Foot-stress limit on the aspect ratio of a resist line

1. Statement

A resist line has height H and width W. Rinse liquid fills the gap of width S on one side of it, and the other side is dry. The capillary pressure in the liquid bends the line toward the filled gap. Its share of the greatest bending stress, reached at the foot, is

σ_p = 6γ cosθ H²/(S W²).   (1)

If the line fails at the bending stress σ_f, then survival requires

H/W ≤ a_p,  a_p = √[σ_f S/(6γ cosθ)].   (2)

The liquid surface also pulls sideways on the top edge of the line. This adds to the stress and lowers the permitted aspect ratio from a_p to

a_c = √(a_p² + b²) − b,  b = S tanθ/(2W).   (3)

Here γ is the surface tension of the rinse and θ its contact angle on the side wall. Sections 2 to 9 derive the three formulas and some consequences. Section 10 puts in numbers.

2. Geometry and conventions

The x axis runs across the line, the y axis upward from the substrate, and the z axis along the line.

The line occupies −W/2 < x < W/2 and 0 < y < H. The filled gap is W/2 < x < W/2 + S. Its far wall belongs to a second, identical line, whose outer side is dry too.

All forces are per unit length in z, in N/m. All moments are per unit length in z, in N.

The angle θ is measured through the liquid, from the wetted wall to the liquid surface. The range treated is 0 ≤ θ < π/2.

Tensile stress is positive. A bending moment M is positive if it bends the line toward +x, which is toward the filled gap.

The gas pressure is p_g and the liquid pressure is p_l. The pressure deficit of the liquid is Δp = p_g − p_l. Stresses in the line are counted from the state in which p_g acts on all its surfaces.

3. Premises

P1. The liquid is at rest and continuous. Gravity is set to zero, so p_l is uniform.

P2. Lines and gap are long in z, and nothing varies along z. The liquid surface in the gap is then part of a circular cylinder.

P3. The liquid surface meets both walls at their top edges, y = H, at the angle θ. Its lowest point lies above the substrate.

P4. The line is homogeneous, isotropic and linearly elastic up to failure. It has no residual stress and is clamped at y = 0. Its cross-sections stay plane and normal to the bent axis, and the transverse stress in the x direction is set to zero in the elastic law. Stress concentration at the foot corners is left out of the model.

P5. The loads are those of the undeformed geometry.

P6. The loads are the forces along x. Forces along y and surface stresses of the solid are set to zero.

P7. The line fails when the greatest magnitude of the bending stress reaches σ_f. For a brittle line, σ_f is the tensile stress at fracture. For a yielding line, σ_f is the axial stress at the onset of yield in the outermost layer, taken equal in tension and compression.

4. Pressure deficit in the gap

Take the liquid surface between the two walls as a free body. It is a massless sheet under tension γ, so the forces on it sum to zero.

Forces along y, per unit length in z:

– The gas pushes the sheet down. The projected width is S, so this force is −p_g S.
– The liquid pushes the sheet up with +p_l S.
– Each wall pulls on the edge of the sheet with the force γ, along the tangent of the sheet. The tangent makes the angle θ with the vertical wall, so the upward component is γ cosθ. Two walls give 2γ cosθ.

The sum vanishes:

−p_g S + p_l S + 2γ cosθ = 0.

Solving for the deficit gives

Δp = p_g − p_l = 2γ cosθ/S.   (4)

The same result follows from the curvature. Let R be the radius of the cylindrical surface. The normal to the surface turns from −(π/2 − θ) to +(π/2 − θ) between the walls. The width spanned is therefore

S = ∫ R cosφ dφ = 2R sin(π/2 − θ) = 2R cosθ,

so that R = S/(2 cosθ). The Young–Laplace law for a cylinder, Δp = γ/R, then returns (4).

The depth of the surface below the top edges is R(1 − sinθ). Premise P3 thus requires

S(1 − sinθ)/(2 cosθ) < H.   (5)

Since θ < π/2, Δp is positive. The liquid is at lower pressure than the gas.

5. Side load on the line

Pressure. The gas pushes on the dry face x = −W/2 with p_g toward +x. The liquid pushes on the wet face x = +W/2 with p_l toward −x. The net force per unit height is

q = p_g − p_l = Δp, directed toward +x.

It is uniform over 0 < y < H, because the wet face is covered up to its top edge.

Edge pull. The wall pulls on the liquid surface at the contact line, and by the law of action and reaction the surface pulls on the wall with the force γ. This force points along the liquid surface, away from the contact line. Its direction makes the angle θ with the downward direction along the wetted wall. Its components are

f_x = +γ sinθ,  f_y = −γ cosθ.

By P6 the component f_x enters the load and f_y does not. The force f_x acts at height H and points toward +x, the same way as the pressure load.

6. Bending moment

Cut the line at height y and consider the piece above the cut. A side force at height t has the lever arm t − y about the cut.

The pressure load contributes

M_p(y) = ∫ from y to H of Δp (t − y) dt = Δp (H − y)²/2.

With (4) this becomes

M_p(y) = γ cosθ (H − y)²/S.   (6)

The edge pull contributes

M_e(y) = γ sinθ (H − y).   (7)

Neither contribution is negative, and neither increases with y. Their sum is therefore greatest at y = 0:

M(0) = γ cosθ H²/S + γ sinθ H.   (8)

These moments follow from equilibrium alone. No elastic constant enters them.

A lower filling level gives a smaller moment at the same θ. If the contact lines sit at the height h < H, the pressure difference (4) acts over 0 < y < h, and the edge pull acts at h. Equation (8) then holds with H replaced by h. Both terms grow with h, so the full gap is the most severe of these states.

7. Stress produced by the moment

Let u(y) be the displacement of the axis of the line toward +x. By P4 a layer at position x has the axial strain

ε = −x u″.

A uniform strain could be added to this. It would produce a net axial force, and P6 sets that force to zero, so the uniform part vanishes.

The line cannot strain along z, by P2. The axial stress is then

σ = E′ε = −E′ x u″,  E′ = E/(1 − ν²),

where E is Young's modulus and ν Poisson's ratio. The stress is linear in x and can be written σ = −c x, with c constant over the cut.

The constant follows from the balance of moments. The part below the cut exerts the force −σ dx along y on each strip dx of the upper piece. The moment of these forces about the centre of the cut must balance M:

M = ∫ from −W/2 to W/2 of (−x σ) dx = c ∫ x² dx = c W³/12.

Hence c = 12M/W³ and

σ(x) = −12 M x/W³.   (9)

The stress is tensile on the dry face, x = −W/2, and compressive on the wet face, x = +W/2. Both faces carry the same magnitude:

σ_max = 6M/W².   (10)

Since W does not depend on y, σ_max is greatest where M is greatest. By section 6 this is the foot. A brittle line therefore starts to break at the foot of its dry face. A yielding line reaches the onset of yield at both faces of the foot together.

8. Limits on the aspect ratio

Insert (8) into (10):

σ_foot = 6γ cosθ H²/(S W²) + 6γ sinθ H/W².   (11)

The first term is σ_p of equation (1). The second term is the share of the edge pull,

σ_e = 6γ sinθ H/W².

Their ratio is

σ_e/σ_p = S tanθ/H.   (12)

The edge pull thus gains weight for wide gaps, low lines and large contact angles. At θ = 0 it vanishes, and σ_p is the whole foot stress.

Pressure limit. By P7, survival requires σ_foot ≤ σ_f. Since σ_e ≥ 0, it follows that σ_p ≤ σ_f:

6γ cosθ (H/W)²/S ≤ σ_f.

All factors are positive. Dividing and taking the positive root gives equation (2),

H/W ≤ √[σ_f S/(6γ cosθ)].

This condition is necessary for every θ in the range treated. At θ = 0 it is also sufficient for σ_foot ≤ σ_f.

Full limit. Write a = H/W. Then (11) reads

σ_foot = 6γ [cosθ a²/S + sinθ a/W].

Set σ_foot ≤ σ_f and multiply by S/(6γ cosθ):

a² + (S tanθ/W) a ≤ σ_f S/(6γ cosθ).

With a_p from (2) and b = S tanθ/(2W) this is

a² + 2ba ≤ a_p².

Add b² to both sides:

(a + b)² ≤ a_p² + b².

Since a + b is positive, the positive root gives a ≤ √(a_p² + b²) − b, which is equation (3).

Multiplying and dividing by √(a_p² + b²) + b gives the equivalent form

a_c = a_p²/[√(a_p² + b²) + b].   (13)

The denominator is at least a_p, so a_c ≤ a_p. Equality holds at b = 0, that is, at θ = 0.

9. Consequences

Contact angle near π/2. As θ approaches π/2, cosθ tends to zero and a_p grows without bound. The full limit stays finite. In (13) both a_p² and b grow as 1/cosθ, so b² outgrows a_p² and the denominator approaches 2b. Therefore

a_c → a_p²/(2b) = σ_f W/(6γ).   (14)

A rinse whose contact angle approaches π/2 removes the pressure load but leaves the edge pull.

Shrinking all lengths. Multiply H, W and S by the same factor λ, at fixed γ and θ. Both terms of (11) are then multiplied by 1/λ. At fixed aspect ratio the foot stress thus doubles when all lengths are halved. The pressure limit a_p scales as √λ.

Division of a fixed pitch. Let P = W + S be fixed. The height allowed by the pressure limit is

H_p = W √[σ_f (P − W)/(6γ cosθ)].

It is greatest where W²(P − W) is greatest. The derivative 2PW − 3W² vanishes inside the interval at W = 2P/3. The second derivative there is 2P − 6W = −2P, which is negative, and H_p vanishes at both ends of the interval. The pressure limit therefore permits the tallest line when the line takes two thirds of the pitch and the gap one third.

Surface tension. At fixed θ the foot stress (11) is proportional to γ. A line of given shape survives if

γ ≤ γ_max,  γ_max = σ_f/{6[cosθ H²/(S W²) + sinθ H/W²]}.   (15)

Deflection. Premise P5 can be tested with the displacement of the top. Equation (9) and σ = −E′ x u″ give

E′ (W³/12) u″ = M(y).

The clamped foot has u(0) = 0 and u′(0) = 0. Two integrations yield

u(H) = [12/(E′W³)] ∫ from 0 to H of (H − y) M(y) dy.

With M = M_p + M_e from (6) and (7), the integral is γ cosθ H⁴/(4S) + γ sinθ H³/3. Hence

u(H) = (γH³/(E′W³)) [3H cosθ/S + 4 sinθ].   (16)

The two lines that bound the gap lean toward each other, so the gap narrows at the top by 2u(H). Premise P5 amounts to 2u(H) ≪ S. The stiffness E′ enters this test, while the limits (2) and (3) do not contain it.

10. Numerical illustration: PHS-based resist lines in water

The model system is a pair of lines of a resist based on poly(4-hydroxystyrene), PHS. Water fills the gap between them, and their outer sides are dry.

Given dimensions:

W = 40 nm,  S = 40 nm,  H = 120 nm.

Assumed parameters of the model:

surface tension γ = 0.07 N/m
contact angle θ = 60°
failure stress σ_f = 60 MPa
plane-strain modulus E′ = 5 GPa

Geometry. The liquid surface dips 5.36 nm below the top edges. This is less than H, so condition (5) is met.

Pressure deficit, from (4):

Δp = 1.75 MPa.

Foot stress, from (11):

pressure share σ_p = 47.2 MPa
edge share σ_e = 27.3 MPa
total σ_foot = 74.5 MPa

The pressure share alone lies below σ_f. The total lies above it, so the model line fails.

Limits on the aspect ratio, from (2) and (3):

a_p = 3.38, which corresponds to H = 135 nm
a_c = 2.62, which corresponds to H = 105 nm

The planned aspect ratio is 3. It satisfies the necessary condition (2) and violates the full condition (3).

The two limits coincide at θ = 0 and move apart as the contact angle grows, and at the assumed 60° the planned aspect ratio lies between them. The curves show a_p and a_c against θ for W = 40 nm, S = 40 nm, γ = 0.07 N/m and σ_f = 60 MPa. The horizontal line marks the planned aspect ratio.

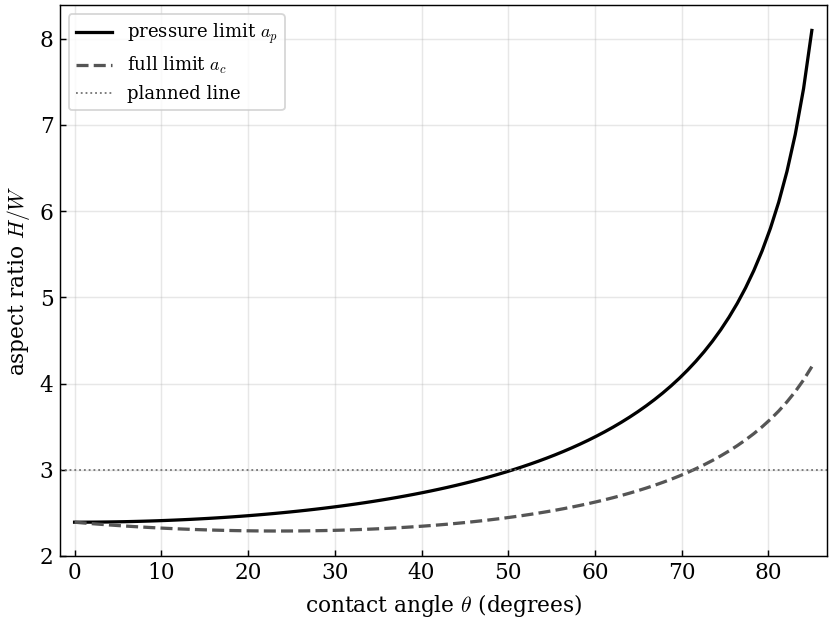

Two changes bring the model line back to the limit. One is to lower its height to 105 nm at the same W and S. The other is to keep the height and lower the surface tension to γ_max = 0.0564 N/m at the same contact angle, from (15).

Test of P5 at the reduced height. Equation (16) gives a top displacement of 1.87 nm for each line. The gap narrows at the top by 9.36 percent of S, which is less than a tenth. For the assumed parameters, the full foot-stress limit is thus an aspect ratio of 2.62.